# Thermal strain of Ge on Si(001), read backwards

**What the strain refers to.** Let $a_L(T)$ and $a_S(T)$ be the stress-free lattice constants of a cubic layer and its substrate, with expansion coefficients $\alpha=d\ln a/dT$. Strains refer to the stress-free layer *at the same temperature*: $\varepsilon_\parallel=\ln(a_\parallel/a_L)$ in the plane and $\varepsilon_\perp=\ln(a_\perp/a_L)$ along the normal. Tension is positive.

**What cooling preserves.** The layer is fully relaxed at the growth temperature, so $a_\parallel(T_g)=a_L(T_g)$. The substrate is taken as infinitely thick and stays stress-free. Cooling is elastic, so the number of layer cells per substrate cell stays fixed:

$$\frac{a_\parallel(T)}{a_S(T)}=\frac{a_L(T_g)}{a_S(T_g)}.$$

Taking logarithms gives

$$\varepsilon_\parallel(T)=\ln\frac{a_L(T_g)}{a_L(T)}-\ln\frac{a_S(T_g)}{a_S(T)}=\int_T^{T_g}(\alpha_L-\alpha_S)\,dT'.\tag{1}$$

The lattice mismatch has cancelled. If $\alpha_L>\alpha_S$ throughout, the cooled layer is in tension.

**Where elasticity enters.** In linear elasticity the free (001) surface requires $C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel=0$. The normal strain and in-plane stress are therefore

$$\varepsilon_\perp=-K\varepsilon_\parallel,\qquad \sigma=(C_{11}+C_{12}-KC_{12})\,\varepsilon_\parallel,\qquad K=\frac{2C_{12}}{C_{11}}.$$

The compiled Ge values (Råsander 2015), $C_{11}=$ 129 GPa and $C_{12}=$ 48 GPa, assumed independent of temperature, give $K=$ 0.744.

**The problem.** A Ge layer on Si(001) is cooled from $T_g=$ 650 °C. These diffraction readings are made for the exercise, with independent errors of standard deviation $s=$ 0.002 %. Temperatures are taken as error-free.

| Temperature (°C) | $\varepsilon_\perp$ (%) |
|---|---|
| $T_0=$ 20 | -0.160 |
| $T_m=(T_0+T_g)/2=$ 335 | -0.082 |

Find $A$ and $B$ in the assumed model

$$\alpha_L-\alpha_S=A+Bu,\qquad u=\frac{T-T_0}{D},\qquad D=T_g-T_0.$$

**The inversion.** Equation (1) becomes

$$\varepsilon_\parallel=D\left[A(1-u)+\tfrac12B(1-u^2)\right].$$

The in-plane strains at $T_0$ and $T_m$ are thus $\varepsilon_0=D(A+B/2)$ and $\varepsilon_m=D(A/2+3B/8)$, whence

$$A=\frac{3\varepsilon_0-4\varepsilon_m}{D},\qquad B=\frac{8\varepsilon_m-4\varepsilon_0}{D}.\tag{2}$$

Dividing the readings by $-K$ gives $\varepsilon_0=$ 0.215 % and $\varepsilon_m=$ 0.110 %. Both are tensile, and the model layer carries 304 MPa at $T_0$.

**How the errors carry through.** Each in-plane strain has standard deviation $s/K$. Put $\eta=s/(KD)$. Since (2) is linear and the errors are independent,

$$\operatorname{var}A=(3^2+4^2)\eta^2=25\eta^2,\qquad \operatorname{var}B=(4^2+8^2)\eta^2=80\eta^2,$$

$$\operatorname{cov}(A,B)=-(3\cdot4+4\cdot8)\eta^2=-44\eta^2.$$

The model's parameters are $A=$ 3.24 ± 0.21 ppm/K and $B=$ 0.34 ± 0.38 ppm/K, with correlation coefficient −0.984. As $B$ is smaller than its standard deviation, the readings do not establish a temperature dependence of the mismatch.

**Why the mean is sharper.** The mismatch averaged over the cooling interval is $A+B/2$, with variance $(25+80/4-44)\eta^2=\eta^2$. Its value, 3.41 ± 0.04 ppm/K, has one fifth of the uncertainty of $A$. An error in $K$ rescales both parameters together: to first order, $\delta A/A=\delta B/B=-\delta K/K$.

The plot below shows the inferred mismatch $A+Bu$ over the cooling interval, with limits one standard deviation, $\eta\sqrt{25-88u+80u^2}$, above and below it, for $s=$ 0.002 % and $K$ fixed at 0.744. Because $A$ and $B$ are strongly anticorrelated, the band is wide at both ends and narrowest near $T_m$, where the line passes through the mean. A constant mismatch of 3.41 ppm/K nowhere leaves the band.

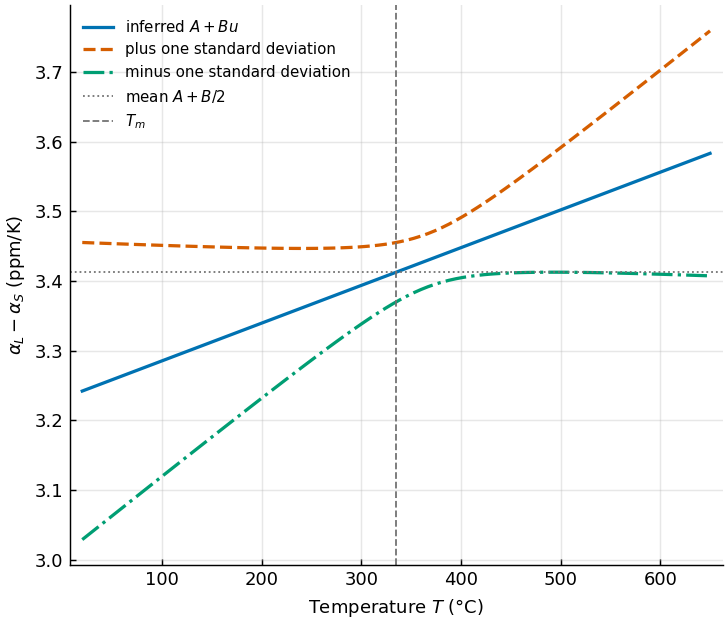

**What incomplete relaxation would imitate.** A residual strain $r$ at $T_g$ adds $r$ to (1). By (2), it shifts the inferred $A$ by $-r/D$ and the inferred $B$ by $4r/D$. Two readings cannot fix three parameters, so finding $r$ takes a further datum. The compiled expansion coefficients at $T_0$ (Kaye and Laby), 5.7 ppm/K for Ge and 2.6 ppm/K for Si, give $A_c=$ 3.1 ppm/K. Taking this as the true $A$, without error, yields

$$r=D(A_c-A),$$

with standard deviation $5s/K$. The result, $r=$ -0.009 ± 0.013 %, agrees with full relaxation at $T_g$ within one standard deviation.